# What face velocity stops buoyant counterflow at the window of a ventilated box?

**Question.** A valve manifold box for ammonia has one rectangular window, open to the room, and an exhaust duct. After a leak the box holds an ammonia-air mixture that is lighter than the room air. I want air to enter over the whole window, so that no mixture comes out at the top. For a window of height $H$, room air of density $\rho_a$ and interior gas of density $\rho_i<\rho_a$, I have the condition

$$u\;\ge\;\frac23\,C_d\sqrt{\frac{2gH(\rho_a-\rho_i)}{\rho_a}}$$

for the mean velocity $u$ through the window. Where does the factor $2/3$ come from, and can the condition be reached without integrating a velocity profile? What would it give for a real window size?

---

**Answer.** The lighter gas makes the inward pressure difference smallest at the top edge of the window. The condition says that this smallest difference must not be negative. The factor $2/3$ is the ratio of the mean velocity to the velocity at the sill when the difference at the top edge is zero. Below are a derivation from the pressure profile and one from the work done on a parcel of air, with a scaling argument in place of the integral.

## Conventions

- Height $z$ is measured upward from the sill, so the top edge is at $z=H$. Depth below the top edge is $s=H-z$.
- $\Delta\rho=\rho_a-\rho_i>0$, and $g'=g\,\Delta\rho/\rho_a$ is the reduced gravity.
- $u$ is the net inward volume flow through the window divided by its geometric area. Inward is positive.
- $w$ is the loss-free speed of a stream that has passed the window. A horizontal strip of area $dA$ carries the volume flow $C_d\,w\,dA$, with the same discharge coefficient $C_d$ for every strip and for both directions.
- Both gases are incompressible, each has uniform density, and both are at rest away from the window. The flow is steady.
- "Inflow over the whole opening" includes the limiting case in which the speed is zero on the top edge itself and inward everywhere below it.

## Derivation 1: pressure profile and Bernoulli's equation

**Pressure difference.** In gas at rest the pressure falls with height at the rate $\rho g$. Let $D$ be the room pressure minus the box pressure at the top edge. Going down by $H-z$ adds $\rho_a g(H-z)$ to the room pressure and $\rho_i g(H-z)$ to the box pressure. Hence

$$p_a(z)-p_i(z)=D+\Delta\rho\,g\,(H-z).$$

The exhaust sets $D$. The difference is largest at the sill and smallest at the top edge, so no mixture leaves exactly when $D\ge0$. What remains is to translate $D\ge0$ into a condition on $u$.

**Speed of the entering air.** Follow a streamline from the room, where the air is at rest, to the point behind the window where the stream has taken on the box pressure $p_i(z)$. In the resting room $p_a+\rho_a g z$ has the same value everywhere, so the height at which the streamline starts drops out. Bernoulli's equation for air gives

$$p_a(z)+\rho_a g z=p_i(z)+\rho_a g z+\tfrac12\rho_a w^2,$$

$$w(z)=\sqrt{\frac{2\,[p_a(z)-p_i(z)]}{\rho_a}}.$$

The density under the root is that of the room air, because room air is what is accelerated.

**Mean velocity for $D\ge0$.** The window has constant width, so the mean over its area is the mean over its height. With $s=H-z$,

$$u(D)=\frac{C_d}{H}\int_0^H\sqrt{\frac{2(D+\Delta\rho\,g\,s)}{\rho_a}}\;ds$$

$$=\frac{2C_d}{3\,\Delta\rho\,gH}\sqrt{\frac{2}{\rho_a}}\left[(D+\Delta\rho\,gH)^{3/2}-D^{3/2}\right].$$

The integrand grows with $D$ at every depth, so $u(D)$ grows with $D$. Its smallest value on $D\ge0$ is therefore at $D=0$:

$$u_c=u(0)=\frac23\,C_d\sqrt{\frac{2gH\,\Delta\rho}{\rho_a}}.$$

Inflow over the whole opening thus requires $u\ge u_c$.

**The converse.** It must also be shown that $u\ge u_c$ rules out counterflow. Suppose $D<0$, and let the pressure difference vanish at a height $h=nH$ with $0<n<1$. Air enters below this neutral level and mixture leaves above it. The entering air contributes

$$\frac{C_d}{H}\int_0^{h}\sqrt{2g'(h-z)}\;dz=u_c\,n^{3/2}.$$

For the leaving mixture, Bernoulli's equation holds with $\rho_i$ in place of $\rho_a$, since the mixture is now the accelerated gas. Its contribution is

$$\frac{C_d}{H}\int_h^{H}\sqrt{\frac{2\Delta\rho\,g(z-h)}{\rho_i}}\;dz=u_c\sqrt{\frac{\rho_a}{\rho_i}}\,(1-n)^{3/2}.$$

The net velocity is the difference,

$$\frac{u}{u_c}=n^{3/2}-\sqrt{\frac{\rho_a}{\rho_i}}\,(1-n)^{3/2},$$

which is below 1 for every $n<1$. If the neutral level lies at or below the sill, no air enters at all and $u<0$. So each state with counterflow has $u<u_c$, and the condition is both necessary and sufficient under the stated premises. $\blacksquare$

## Derivation 2: work on a parcel, then scaling

This route uses neither the pressure profile nor an integral over the window.

**Two paths for one parcel.** Take a small parcel of room air of fixed volume $V$. Gravity and the pressure of the resting gases act on it. Both forces have a potential: $\rho_a V g z$ for gravity and $pV$ for pressure. The total work on the parcel therefore depends on the end points of its path and not on the path between them.

Let the parcel start in the room at the level of the top edge and end in the box at the same level. Let $E(s)$ be the work done on it while it crosses the window horizontally at depth $s$.

- *Path A* crosses directly at the top edge. The work is $E(0)$.
- *Path B* goes down by $s$ in the room, crosses at depth $s$ and rises by $s$ in the box. In the room the buoyancy of the parcel balances its weight, so the descent takes no work. In the box the parcel displaces lighter gas, and a net force $\Delta\rho\,gV$ pulls it down. The rise contributes $-\Delta\rho\,gVs$.

Equal total work on both paths means

$$E(0)=E(s)-\Delta\rho\,gVs,$$

$$E(s)=E(0)+\Delta\rho\,gVs.$$

**Threshold.** A horizontal crossing involves no work by gravity, so $E(s)$ is work by pressure alone and depends on the volume of the parcel, not on its density. If $E(0)<0$, an equal volume of box gas gains energy by crossing outward at the top edge, and there is counterflow. If $E(0)\ge0$, the work for an inward crossing is positive at every depth $s>0$, and air enters everywhere below the top edge. The threshold is $E(0)=0$.

In a loss-free crossing this work becomes kinetic energy. At the threshold

$$\tfrac12\rho_aVw^2=\Delta\rho\,gVs,$$

$$w(s)=\sqrt{2g's}.$$

In terms of energy, a parcel that enters at depth $s$ has just enough kinetic energy to climb through the lighter gas back to the level of the top edge.

**Scaling instead of integration.** Let $F(H)$ be the threshold volume flow per unit width of a window of height $H$. The speeds $w(s)$ contain no parameter but $g'$, and the window adds the length $H$. So $F/C_d$, which has the dimension length²/time, can depend on $g'$ and $H$ alone. The one combination with this dimension is $\sqrt{g'}\,H^{3/2}$, and therefore

$$F(H)=k\,C_d\sqrt{g'}\,H^{3/2}$$

with a pure number $k$. Differentiation gives

$$\frac{dF}{dH}=\frac32\,\frac{F}{H}.$$

Now lower the sill by $dH$ and keep the top edge in place, at the threshold. The speed at a given depth below the top edge stays the same, so the old part of the window carries its old flow. The new strip at depth $H$ adds $C_d\,w(H)\,dH$. Hence

$$\frac{dF}{dH}=C_d\sqrt{2g'H}.$$

The two expressions for $dF/dH$ must agree. Since the mean velocity at the threshold is $u_c=F/H$,

$$u_c=\frac23\,\frac{dF}{dH}=\frac23\,C_d\sqrt{2g'H}=\frac23\,C_d\sqrt{\frac{2gH(\rho_a-\rho_i)}{\rho_a}}.$$

The factor $2/3$ is the inverse of the exponent in $F\propto H^{3/2}$.

**Both directions of the condition.** If $E(0)>0$, every strip carries more air than at the threshold, so $u>u_c$. If $E(0)<0$, air enters at most through a lower part of the window of height $h<H$, at whose upper boundary the work for crossing is zero. That part is itself a window at its threshold, with inflow $F(h)<F(H)$. The outflow above it lowers the net flow further, so $u<u_c$. If no part admits air, $u<0$. Hence there is no counterflow exactly when $u\ge u_c$. $\blacksquare$

## Numbers for an ammonia-air mixture

Take a model box with a window of height 0.3 m and width 0.4 m, a mole fraction $x=$ 0.2 of ammonia in the box, and an assumed discharge coefficient $C_d=$ 0.6. Room and box are at 295 K and 100 kPa, and $g=$ 9.81 m/s². The molecular masses are 17.03 amu for ammonia and 28.96 amu as the mean for dry air.

For ideal gases at equal temperature and pressure, density is proportional to mean molecular mass. The mixture has the mean mass $x\,m_{\mathrm{NH_3}}+(1-x)\,m_{\mathrm{air}}$, so

$$\frac{\rho_a-\rho_i}{\rho_a}=x\left(1-\frac{m_{\mathrm{NH_3}}}{m_{\mathrm{air}}}\right).$$

| Quantity | Value |
|---|---|
| Density of room air | 1.18 kg/m³ |
| Density of mixture | 1.08 kg/m³ |
| Relative density difference | 0.0824 |
| Pressure difference at the sill, at threshold | 0.286 Pa |
| Required mean velocity $u_c$ | 0.279 m/s |
| Required net inflow through the window | 0.0334 m³/s |

The formula of the first derivation also shows what happens below the threshold. Let the exhaust draw 0.8 of the required velocity while the composition in the box is held fixed. Solving for the neutral level gives $n=$ 0.889. Mixture then leaves through the part of the window above this fraction of its height, at a volume flow of 1290 cm³/s, although the net flow is inward.

At the threshold air enters everywhere below the top edge, whereas at 0.8 of the required velocity the flow reverses in the uppermost part of the window. The plot shows this through the local velocity $C_d w$, counted positive inward, against $z/H$ for the model box with $x=$ 0.2 in both cases. The threshold profile falls from $\tfrac32u_c$ at the sill to zero at the top edge, and its mean $u_c$ is marked.

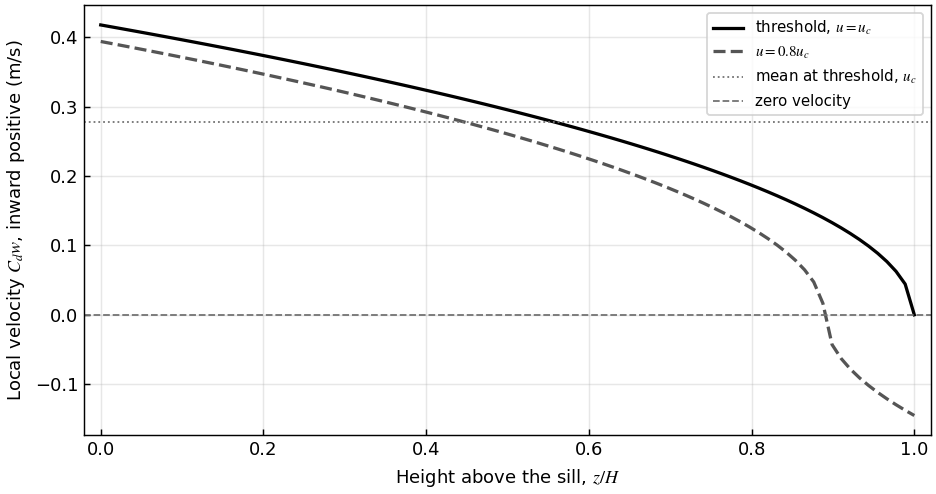

### If the leak is known instead of the composition

Suppose ammonia leaks into the box at the volume flow $q$, measured at room temperature and pressure. Let the box be well mixed and the window its only air inlet. Without counterflow, the steady mole fraction is

$$x=\frac{q}{q+uA},$$

where $A$ is the window area. Write the threshold as $u_c=K\sqrt{x}$ with

$$K=\frac23\,C_d\sqrt{2gH\left(1-\frac{m_{\mathrm{NH_3}}}{m_{\mathrm{air}}}\right)}.$$

A larger $u$ dilutes the mixture and so lowers the velocity that is required. The smallest sufficient $u$ satisfies $u=K\sqrt{x}$. With $y=u/K$ and $a=q/(AK)$ this becomes

$$y^3+a\,y^2-a=0.$$

The left side increases for $y>0$, equals $-a$ at $y=0$ and equals 1 at $y=1$, so there is one positive root and it lies between 0 and 1.

For a leak of 1500 cm³/s into the same model box, the root gives $u=$ 0.165 m/s and $x=$ 0.0703. The exhaust must carry the window air and the leaked gas together, $uA+q=$ 0.0213 m³/s.

## What each route assumes

**Both routes** assume steady flow, incompressible gases, uniform densities $\rho_a$ and $\rho_i$, and gas at rest on both sides away from the window. Both take the width of the window as constant and $C_d$ as equal for all strips. Drafts in the room and jets from the leak are left out of the model.

**Derivation 1** assumes in addition that

- the pressure on each side is hydrostatic up to the window;
- Bernoulli's equation holds along each streamline, and the entering stream takes on the box pressure at its own height;
- all losses and the contraction of the stream are contained in $C_d$.

Its integral can be adapted. If the density in the box varies with height, the term $\Delta\rho\,g(H-z)$ is replaced by $\int_z^H[\rho_a-\rho_i(z')]\,g\,dz'$. As long as $\rho_i(z')\le\rho_a$, the top edge still sets the threshold.

**Derivation 2** assumes in addition that

- the forces on a parcel of fixed volume have a potential, so that the work is independent of the path;
- the work of crossing turns fully into kinetic energy, with losses and contraction again contained in $C_d$;
- $H$ is the one length on which the threshold flow per unit width depends.

The last premise ties the scaling step to uniform densities and constant width. A density profile with its own layer thickness would bring in a second length, and the power $H^{3/2}$ would no longer follow from dimensions.

The routes share the physical model but differ in method: the first obtains the speeds from a pressure profile and averages them by integration, while the second obtains them from a comparison of two paths and finds the mean from the way the flow grows with the window.